\section*{Nucleation theorems and the displaced barrier for a binary metal vapour}

I want to know how much of a nucleation barrier is fixed by thermodynamics alone, and what follows when the critical size obeys the classical power law. The system is a supersaturated vapour of two metals, $a$ and $b$, condensing to a liquid mixture.

\subsection*{Premises and conventions}

The vapour is ideal, with temperature $T$, partial pressures $p_i$ and chemical potentials $\mu_i$ per atom ($i=a,b$). I write $k$ for Boltzmann's constant. A cluster is labelled by its total number of atoms $n=n_a+n_b$. Whatever rule I use to recognise a cluster, it contains neither $T$ nor $\mu_i$.

I consider a fixed volume $V$ at given $T,\mu_a,\mu_b$. Let $\Xi_n$ be the grand partition sum over the microstates with one $n$-cluster centred in a small cell of fixed volume $1/N_{\rm ref}$, and $\Xi_0$ the sum over those with no cluster there. The work of forming the cluster is
\begin{equation}
W_n=\Omega_n-\Omega_0,\qquad \Omega_n=-kT\ln\Xi_n .
\label{work}
\end{equation}
The ratio $\Xi_n/\Xi_0$ is the ratio of the probabilities of the two situations. For dilute clusters it equals $N_n/N_{\rm ref}$, where $N_n$ is the equilibrium number density of $n$-clusters, so
\begin{equation}
N_n=N_{\rm ref}\,e^{-W_n/kT}.
\label{Nn}
\end{equation}
I interpolate $W_n$ smoothly in $n$. The critical nucleus sits at its maximum, $n=n^*$, and $W^*=W_{n^*}$.

\subsection*{The two nucleation theorems}

Each restricted sum has the form $\Xi=\sum\exp[-(E-\sum_i\mu_iN_i)/kT]$, with energies $E$ that do not depend on $T$ or $\mu_i$. Differentiating $\Omega=-kT\ln\Xi$ gives
\begin{equation}
\frac{\partial\Omega}{\partial\mu_i}=-\langle N_i\rangle,\qquad
\frac{\partial\Omega}{\partial T}=\frac{\Omega-\langle E\rangle+\sum_i\mu_i\langle N_i\rangle}{T}=-S_{\rm ent},
\label{grand}
\end{equation}
where the last equality is the definition of entropy in this ensemble. I subtract the relations for $\Omega_0$ from those for $\Omega_n$. With $\Delta n_i$ and $\Delta S$ for the excess atoms and excess entropy over the cluster-free vapour at the same $V,T,\mu_i$,
\begin{equation}
dW_n=\frac{\partial W_n}{\partial n}\,dn-\Delta S\,dT-\sum_i\Delta n_i\,d\mu_i .
\label{dWn}
\end{equation}
When $T$ or $\mu_i$ changes, $n^*$ moves. At the maximum, however, $\partial W_n/\partial n=0$, so this movement does not contribute to first order. Hence
\begin{equation}
\left(\frac{\partial W^*}{\partial\mu_i}\right)_{T,\mu_{j\ne i}}=-\Delta n_i^*,\qquad
\left(\frac{\partial W^*}{\partial T}\right)_{\mu_a,\mu_b}=-\Delta S^* .
\label{theorems}
\end{equation}
No droplet shape, surface tension or liquid model has entered.

\subsection*{One supersaturation for two species}

To use a single variable I fix the ratio $p_a:p_b$. Let $x$ denote the composition of the bulk liquid that coexists at $T$ with a vapour of this ratio, with atomic fractions $x_a,x_b$. Let $p_i^{\rm eq}$ and $\mu_i^{\rm eq}$ be the partial pressures and chemical potentials at that coexistence. I define $S$ by $p_i=S\,p_i^{\rm eq}$. Since the vapour is ideal,
\begin{equation}
\mu_i=\mu_i^{\rm eq}+\Delta\mu,\qquad \Delta\mu=kT\ln S ,
\label{ray}
\end{equation}
with the same $\Delta\mu$ for both metals. At constant $T$ and $x$ this gives $d\mu_a=d\mu_b=d\Delta\mu$, and the first theorem becomes
\begin{equation}
\left(\frac{\partial W^*}{\partial\Delta\mu}\right)_{T,x}=-\Delta n^*,\qquad \Delta n^*=\Delta n_a^*+\Delta n_b^* .
\label{rayThm}
\end{equation}

\subsection*{From the barrier to the rate}

I now add the premise that a cluster does not interact with the surrounding vapour. Then $\Xi_n/\Xi_0$ is a sum of terms $q(n_a,n_b,T)\exp[(n_a\mu_a+n_b\mu_b)/kT]$ over $n_a+n_b=n$. By (\ref{ray}) every term carries the factor $S^n$. Three things follow: $N_n\propto S^n$, the excess $\Delta n$ equals $n$, and the spread of compositions at given $n$ does not depend on $S$.

Clusters grow and shrink by single atoms. Let $f_n$ be the actual density of $n$-clusters, and let their compositions at each $n$ be distributed as in equilibrium. An $n$-cluster gains an atom at the rate $\beta_n\propto S$, because arrivals are proportional to pressure. An $(n+1)$-cluster loses one at a rate $\alpha_{n+1}$ that does not depend on $S$. Detailed balance in the saturated vapour reads $\beta_nN_n=\alpha_{n+1}N_{n+1}$. Raising $S$ from 1 multiplies both sides by $S^{n+1}$, so the relation also holds in the supersaturated vapour. The steady net flux is therefore
\begin{equation}
J=\beta_nf_n-\alpha_{n+1}f_{n+1}
=\beta_nN_n\left(\frac{f_n}{N_n}-\frac{f_{n+1}}{N_{n+1}}\right).
\label{flux}
\end{equation}
I divide by $\beta_nN_n$ and sum from $n=1$ to $M$. With $f_1=N_1$ and removal of clusters at $M+1$, the right-hand side telescopes to 1:
\begin{equation}
J=\left[\sum_{n=1}^{M}\frac{1}{\beta_nN_n}\right]^{-1}.
\label{chain}
\end{equation}
Each summand varies as $S^{-(n+1)}$. Differentiation gives
\begin{equation}
\left(\frac{\partial\ln J}{\partial\ln S}\right)_{T,x}=\langle n\rangle+1,\qquad
\langle n\rangle=\frac{\sum_n n/(\beta_nN_n)}{\sum_n 1/(\beta_nN_n)} .
\label{slopeMean}
\end{equation}
The 1 comes from the arrival rate. To relate $\langle n\rangle$ to the critical size, I replace the sum by an integral, expand $W_n$ to second order about $n^*$, and take $\beta_n$ at $n^*$. The integral is then Gaussian:
\begin{equation}
J\simeq \beta_{n^*}\,Z\,N_{\rm ref}\,e^{-W^*/kT},\qquad
Z=\sqrt{\frac{-W''_{n^*}}{2\pi kT}} ,
\label{laplace}
\end{equation}
where primes denote derivatives with respect to $n$. By (\ref{rayThm}), and because $d\Delta\mu=kT\,d\ln S$, the exponential contributes $\Delta n^*$ to the slope. What remains is the slope of $\beta_{n^*}Z$, for which I need the shape of $W_n$.

\subsection*{The capillarity barrier}

I take the cluster to be a spherical drop of incompressible liquid. Both metals have atomic volume $v$, and the surface tension $\gamma$ depends neither on curvature nor on composition. The contribution of the vapour pressure to the drop's bulk work is dropped. If the drop has composition $x$, its bulk part costs $-n\Delta\mu$. Another composition costs more, because the area depends on $n$ alone and a stable liquid has a convex free energy of mixing. Neglecting composition fluctuations in the work,
\begin{equation}
W_n^{\rm CNT}=-n\Delta\mu+\sigma n^{2/3},\qquad \sigma=(36\pi)^{1/3}\gamma v^{2/3}.
\label{cap}
\end{equation}
Here CNT stands for classical nucleation theory. Setting the derivative to zero gives $\Delta\mu=\tfrac23\sigma n^{*-1/3}$, so
\begin{equation}
n^*=\left(\frac{2\sigma}{3\Delta\mu}\right)^3=\frac{C}{\Delta\mu^3},\qquad
C=\frac{32\pi}{3}\gamma^3v^2 .
\label{size}
\end{equation}
The surface term at the maximum is $\sigma n^{*2/3}=\tfrac32n^*\Delta\mu$, and therefore
\begin{equation}
W^*_{\rm CNT}=\tfrac12n^*\Delta\mu=\frac{C}{2\Delta\mu^2}.
\label{capW}
\end{equation}

This also settles the prefactor. The curvature is $W''_{n^*}=-\tfrac29\sigma n^{*-4/3}$, hence $Z\propto n^{*-2/3}$ at fixed $T$. If atoms arrive in proportion to the surface area, $\beta_{n^*}\propto S\,n^{*2/3}$. The powers of $n^*$ cancel and $\beta_{n^*}Z\propto S$. Within (\ref{laplace}) I obtain
\begin{equation}
\left(\frac{\partial\ln J}{\partial\ln S}\right)_{T,x}\simeq\Delta n^*+1 .
\label{slope}
\end{equation}
Adding a term independent of $n$ and $S$ to $W_n$ changes neither the curvature nor this result.

\subsection*{The McGraw--Laaksonen scaling}

Now I give up (\ref{cap}) as a premise and keep one consequence of it. Over an interval of $\Delta\mu$, at fixed $T$ and $x$, I suppose
\begin{equation}
\Delta n^*=\frac{C(T,x)}{\Delta\mu^3},
\label{scaling}
\end{equation}
with $C$ from (\ref{size}). The height of the barrier is left open. Let $\Delta\mu_1$ be a reference point in the interval. Integrating (\ref{rayThm}) from there,
\begin{equation}
W^*(\Delta\mu)=W^*(\Delta\mu_1)-\int_{\Delta\mu_1}^{\Delta\mu}\frac{C}{u^3}\,du
=W^*(\Delta\mu_1)+\frac C2\left(\frac1{\Delta\mu^2}-\frac1{\Delta\mu_1^2}\right).
\label{integral}
\end{equation}
I collect the terms that do not contain $\Delta\mu$ into
\begin{equation}
D(T,x)=\frac{C}{2\Delta\mu_1^2}-W^*(\Delta\mu_1),
\label{D}
\end{equation}
and the barrier reads
\begin{equation}
W^*=\frac{C}{2\Delta\mu^2}-D=W^*_{\rm CNT}-D .
\label{main}
\end{equation}
The scaling of the size thus fixes the barrier up to a displacement that is the same at every supersaturation in the interval. Dividing by $\Delta n^*\Delta\mu=C/\Delta\mu^2$,
\begin{equation}
\frac{W^*}{\Delta n^*\Delta\mu}=\frac12-\frac{D\,\Delta\mu^2}{C}.
\label{ratio}
\end{equation}
The classical value $\tfrac12$ belongs to $D=0$. For $D>0$ the ratio falls as $\Delta\mu$ rises. If the scaling extends that far, the barrier vanishes at
\begin{equation}
\Delta\mu_0=\sqrt{\frac{C}{2D}},\qquad \Delta n^*(\Delta\mu_0)=\frac{2D}{\Delta\mu_0},
\label{vanish}
\end{equation}
where the size is still finite. I use (\ref{main}) for $W^*>0$, that is, below $\Delta\mu_0$.

The second theorem supplies the entropy. If I change $T$ at fixed $\Delta\mu$ and $x$, the chemical potentials change by $d\mu_i=(\partial\mu_i^{\rm eq}/\partial T)_x\,dT$. Then (\ref{theorems}) gives
\begin{equation}
\left(\frac{\partial W^*}{\partial T}\right)_{\Delta\mu,x}
=-\Delta S^*-\sum_i\Delta n_i^*\left(\frac{\partial\mu_i^{\rm eq}}{\partial T}\right)_x .
\label{tempPath}
\end{equation}
If (\ref{main}) holds over a range of temperature, its left-hand side is known, and
\begin{equation}
\Delta S^*=\frac{\partial D}{\partial T}-\frac{1}{2\Delta\mu^2}\frac{\partial C}{\partial T}
-\sum_i\Delta n_i^*\left(\frac{\partial\mu_i^{\rm eq}}{\partial T}\right)_x .
\label{entropy}
\end{equation}
So $D$ is absent from the total size $\Delta n^*$, but its temperature derivative enters the excess entropy.

\subsection*{Illustration: a model vapour of two metals}

I set $T$ to 1500 K. The partial pressures are 20 times (metal $a$) and 10 times (metal $b$) the saturation pressures $p_i^0$ of the pure liquids. I assume an ideal liquid mixture, so $p_i^{\rm eq}=x_ip_i^0$. With $a_i=p_i/p_i^0=Sx_i$ and $x_a+x_b=1$,
\begin{equation}
S=a_a+a_b,\qquad x_i=\frac{a_i}{S}.
\label{ideal}
\end{equation}
This gives $S$ = 30.0 and $x_a$ = 0.667.

The other parameters are assumed as well: $\gamma$ = 1.2 J/m$^2$, $v$ = 0.012 nm$^3$ and $D$ = 1 eV, with $C$ and $D$ independent of composition. Since $a_i\propto e^{\mu_i/kT}$ at fixed $T$, differentiating $\Delta\mu=kT\ln(a_a+a_b)$ gives $\partial\Delta\mu/\partial\mu_i=x_i$. The first theorem then yields $\Delta n_i^*=x_i\Delta n^*$.

The driving force is $\Delta\mu$ = 0.440 eV, and (\ref{size}) gives $C$ = 2.03 eV$^3$. From these I find:
\begin{itemize}
\item critical size: $\Delta n^*$ = 23.9 atoms, of which 15.9 are metal $a$ and 7.95 are metal $b$;
\item classical barrier: $W^*_{\rm CNT}$ = 5.24 eV;
\item displaced barrier: $W^*$ = 4.24 eV, or 32.8 $kT$;
\item ratio (\ref{ratio}): 0.405, against the classical 0.5.
\end{itemize}
By (\ref{vanish}), the model barrier would vanish at $S$ = 2410, above the chosen supersaturation.

The displaced barrier $W^*$ lies below the classical barrier $W^*_{\rm CNT}$ by the same 1 eV at every supersaturation. Both are plotted against $S$ at $T$ = 1500 K and fixed composition, with $\gamma$ = 1.2 J/m$^2$ and $v$ = 0.012 nm$^3$, supposing that the scaling holds over the whole range. As $S$ rises, the constant gap becomes a larger share of the falling classical barrier, until at the right-hand edge almost nothing is left of $W^*$.

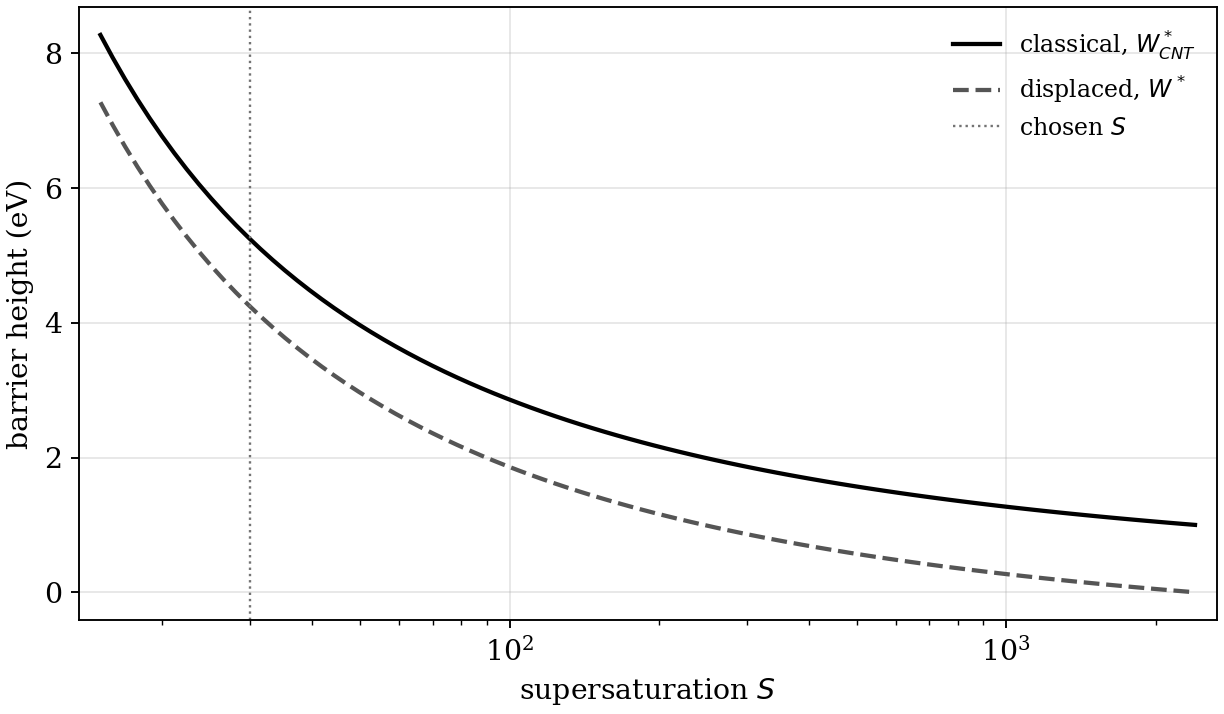

For the rate I take $W_n=W_n^{\rm CNT}-D$ and $\beta_n\propto S\,n^{2/3}$. Equation (\ref{slope}) predicts a slope $\partial\ln J/\partial\ln S$ of 24.9. Evaluating the sum (\ref{chain}) up to $M$ = 150 and differentiating it numerically, with steps of ±0.001 in $\ln S$, gives 24.9, which agrees within one per cent. The displacement cancels from this slope. In (\ref{laplace}) it multiplies the classical rate by $e^{D/kT}$ = 2290 at every $S$ covered by the scaling. In this model, then, the slope of the rate gives the size of the nucleus, while the displacement of its barrier shows in the magnitude of the rate.